# Steam fraction for maximum oxidative volatility

**Student:** Molybdenum dioxide becomes the vapour MoO₂(OH)₂ by taking up oxygen. For the most vapour I would therefore use pure oxygen.

**Lecturer:** Balance the reaction before you choose the gas:

$$\mathrm{MoO_2(s)+H_2O(g)+\tfrac12\,O_2(g)\rightleftharpoons MoO_2(OH)_2(g)}$$

The vapour contains hydrogen, and pure oxygen supplies none. Your choice gives no MoO₂(OH)₂ at all.

**Student:** Then steam matters too. How do I weigh one against the other?

**Lecturer:** With the law of mass action. Take ideal gases, a pure solid of activity one, a fixed temperature and the standard pressure $p^\circ=1$ bar. Call the equilibrium pressure of the hydroxide vapour $p$, and call it the volatility. Then

$$\frac{p}{p^\circ}=K\left(\frac{p_{\mathrm{H_2O}}}{p^\circ}\right)^{n}\left(\frac{p_{\mathrm{O_2}}}{p^\circ}\right)^{m},\qquad n=1,\quad m=\tfrac12 .$$

The gas in contact with the oxide is a mixture of steam and oxygen with fixed $P=p_{\mathrm{H_2O}}+p_{\mathrm{O_2}}$. Let $x$ be the steam fraction of this pair, so that $p_{\mathrm{H_2O}}=xP$ and $p_{\mathrm{O_2}}=(1-x)P$. This gives

$$\frac{p}{p^\circ}=K\left(\frac{P}{p^\circ}\right)^{n+m}g(x),\qquad g(x)=x^n(1-x)^m .$$

The factor before $g$ doesn't depend on $x$. We need the largest value of $g$ on $0\le x\le1$. Afterwards we ask whether MoO₂ is the stable solid at that composition.

## First derivation: the balance of logarithmic slopes

**Student:** I'd differentiate $g$ and set the result to zero. But that could give a minimum.

**Lecturer:** So we'll follow the sign of the slope over the whole range. For $0<x<1$, $g$ is positive and its logarithm rises and falls with it:

$$\ln g=n\ln x+m\ln(1-x).$$

Differentiate:

$$\frac{d\ln g}{dx}=\frac{n}{x}-\frac{m}{1-x}=\frac{n-(n+m)x}{x(1-x)} .$$

**Student:** The first term is the gain from added steam, and the second is the loss from the oxygen it displaces.

**Lecturer:** Yes. The denominator is positive, so the numerator sets the sign. It is positive for $x<n/(n+m)$ and negative for $x>n/(n+m)$. Hence $g$ rises up to

$$\boxed{x^*=\frac{n}{n+m}}$$

and falls beyond it. At both ends $g=0$, because $n$ and $m$ are positive. The point is therefore the one global maximum.

**Student:** For our reaction that means $x^*=1/(1+\tfrac12)=\tfrac23$. Two parts steam to one part oxygen is also the ratio in the balanced equation.

**Lecturer:** That holds for any positive $n$ and $m$, since $x^*/(1-x^*)=n/m$. Try the chromium analogue:

$$\mathrm{\tfrac12\,Cr_2O_3(s)+H_2O(g)+\tfrac34\,O_2(g)\rightleftharpoons CrO_2(OH)_2(g)} .$$

**Student:** Now $n=1$ and $m=\tfrac34$, so $x^*=\tfrac47$. The larger oxygen exponent moves the peak towards oxygen.

## Second derivation: an inequality between means

**Student:** Can you convince me without a derivative?

**Lecturer:** Start with molybdenum. Since $g=x\sqrt{1-x}$ is not negative, it peaks where $g^2=x^2(1-x)$ peaks. Consider the three non-negative numbers

$$\frac{x}{2},\qquad\frac{x}{2},\qquad 1-x .$$

Their sum is 1 for every $x$, so their arithmetic mean is $\tfrac13$. Their geometric mean can't exceed it:

$$\frac{x^2(1-x)}{4}\le\frac1{27} .$$

Equality requires all three numbers to be equal. Then $x/2=1-x$, which gives $x=\tfrac23$.

**Student:** Why split the steam into two halves?

**Lecturer:** Because $x$ enters $g^2$ twice and $1-x$ enters once. The split makes the sum independent of $x$. You can also check the bound by multiplying out

$$\frac4{27}-x^2(1-x)=\left(x-\frac23\right)^2\left(x+\frac13\right).$$

The right side is never negative on our range, and it vanishes there at $x=\tfrac23$ alone.

**Student:** That works for a ratio of two to one. What about arbitrary positive exponents?

**Lecturer:** Use weights. Put

$$w=\frac{n}{n+m},\qquad 1-w=\frac{m}{n+m},\qquad u=\frac{x}{w},\qquad v=\frac{1-x}{1-w} .$$

The weighted inequality of arithmetic and geometric means, for non-negative $u,v$ and positive weights of sum 1, states

$$u^w v^{1-w}\le wu+(1-w)v=x+(1-x)=1 .$$

Raise both sides to the positive power $n+m$. Since $w(n+m)=n$ and $(1-w)(n+m)=m$,

$$\left(\frac{x}{w}\right)^n\left(\frac{1-x}{1-w}\right)^m\le1,
\qquad\text{so}\qquad g(x)\le g(w).$$

Equality requires $u=v$. Because $wu+(1-w)v=1$, both then equal 1, and $x=w=n/(n+m)$. This is the same peak, and its height comes with it:

$$g(x^*)=\frac{n^n m^m}{(n+m)^{n+m}} .$$

For MoO₂(OH)₂ over MoO₂ the height is $2/(3\sqrt3)$, or 0.385.

## What both routes assume

**Student:** You postponed one question. Oxygen can turn MoO₂ into a higher oxide. Is the solid still there at one third oxygen?

**Lecturer:** That depends on $P$. At the fixed temperature, let MoO₂ be stable for $p_{\mathrm{lo}}\le p_{\mathrm{O_2}}\le p_{\mathrm{up}}$. Below this field it is reduced to metal, and above it, it is oxidised. At the peak $p_{\mathrm{O_2}}=P/3$, so the peak lies in the field if

$$3p_{\mathrm{lo}}\le P\le3p_{\mathrm{up}} .$$

Take a model with assumed limits $p_{\mathrm{lo}}=$ 10⁻¹¹ Pa and $p_{\mathrm{up}}=$ 1 Pa, and an assumed $K=$ 2. At $P=$ 2 Pa, the upper limit admits steam fractions from 0.500 upwards. Three compositions inside the field give:

| Steam fraction | Oxygen pressure / Pa | Vapour pressure / Pa |
|---|---|---|
| 3/5 | 0.800 | 0.00679 |
| 2/3 | 0.667 | 0.00689 |
| 4/5 | 0.400 | 0.00640 |

The middle row is the highest, as derived.

**Student:** Now raise the pressure to 30 Pa. One third of that is 10 Pa of oxygen, which is above your limit.

**Lecturer:** Then the two-thirds rule no longer gives the maximum for MoO₂. Its field begins at $x_{\mathrm b}=1-p_{\mathrm{up}}/P$, which is now greater than $\tfrac23$. There $g$ falls with $x$, so the largest volatility within the field sits at its oxygen-rich edge, $x_{\mathrm b}=$ 0.967.

**Student:** Couldn't the higher oxide on the other side of that edge give more vapour?

**Lecturer:** Let the model's higher oxide be MoO₃, with no phase between the two. Its reaction is

$$\mathrm{MoO_3(s)+H_2O(g)\rightleftharpoons MoO_2(OH)_2(g)} .$$

No oxygen is taken up, so $p$ is proportional to $p_{\mathrm{H_2O}}$. At $p_{\mathrm{up}}$ both solids coexist and must give the same vapour pressure. This fixes the constant:

$$\frac{p}{p^\circ}=K\sqrt{\frac{p_{\mathrm{up}}}{p^\circ}}\;\frac{xP}{p^\circ}\qquad\text{over MoO}_3 .$$

Over MoO₃ the volatility rises with $x$ up to the edge, and over MoO₂ it falls beyond the edge. The edge is therefore the maximum for both solids together. In the model it gives 0.183 Pa, against 0.126 Pa over MoO₃ at $x=\tfrac23$.

Steam fraction $x$ runs along the horizontal axis of the plot, with $P=$ 30 Pa, $p_{\mathrm{up}}=$ 1 Pa and $K=$ 2 held fixed. Over the stable solid, the vapour pressure rises along the MoO₃ line to the edge $x_{\mathrm b}$ and then drops steeply over MoO₂. The MoO₂ law, continued to every $x$, still peaks at $\tfrac23$, but MoO₃ is the stable solid there.

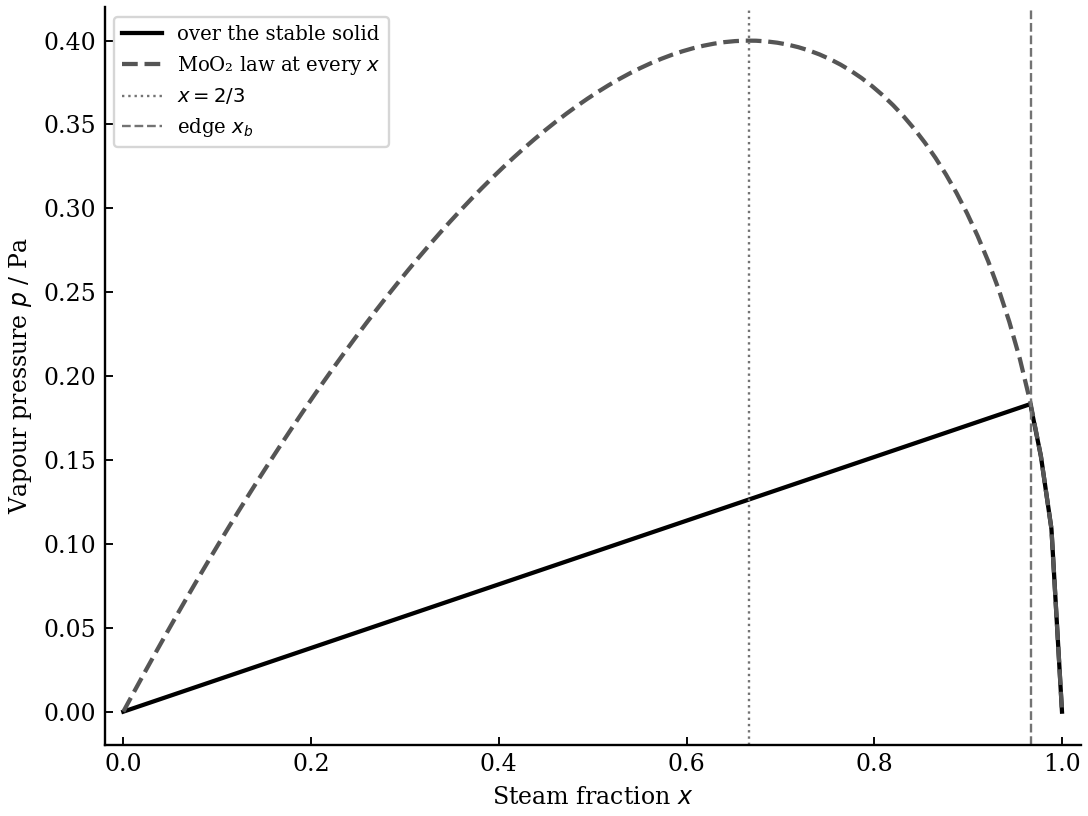

**Student:** One more objection. The hydroxide vapour has a pressure of its own, and you left it out of $P$.

**Lecturer:** Suppose instead that $P_{\mathrm t}=p_{\mathrm{H_2O}}+p_{\mathrm{O_2}}+p$ is fixed, while $x$ remains the steam fraction of the steam–oxygen pair at equilibrium. The pair now has the pressure $P_{\mathrm t}-p$, and

$$\frac{p}{p^\circ}=K\,g(x)\left(\frac{P_{\mathrm t}-p}{p^\circ}\right)^{n+m} .$$

Assume that some $x\ne x^*$ gave at least as much vapour as $x^*$. Its pair pressure would be no larger than at $x^*$, and its $g$ would be smaller. The right side would then be smaller than at $x^*$, which contradicts the assumption. The peak stays at $n/(n+m)$, provided that MoO₂ is stable there.

**Student:** So what is the common list of premises?

**Lecturer:** There are four:

- **Equilibrium law:** the gases are ideal, the temperature is fixed and the solid has activity one. $K$ is then the same at every composition compared.
- **Gas:** besides the hydroxide vapour it contains steam and oxygen alone. Hydrogen from the dissociation of steam is left out.
- **Constraint:** either the pressure of the steam–oxygen pair or the total including the vapour is fixed.
- **Solid:** MoO₂ is stable at the peak composition. If the pair pressure is fixed, this is the condition $3p_{\mathrm{lo}}\le P\le3p_{\mathrm{up}}$.

## What each route assumes by itself

**Student:** And where do the two derivations differ?

**Lecturer:** The first needs a function that can be differentiated for $0<x<1$. It takes the global maximum from the sign of the slope, and it treats the ends separately. Positive $n$ and $m$ place the change of sign inside the range.

The second needs no derivative of $g$. It rests on the inequality of means, which requires non-negative numbers and positive weights of sum 1. Positive $n$ and $m$ supply those weights. The ends are included from the start, and the condition for equality shows that the peak is unique.

**Student:** So if $m=0$, both arguments lose a premise.

**Lecturer:** They do, and the reaction of MoO₃ is that case. With $n=1$ and $m=0$, $g(x)=x$, and the law over that solid has its maximum at $x=1$, the end of the range. For MoO₂ both exponents are positive, and within its field the two routes meet at a steam fraction of $\tfrac23$.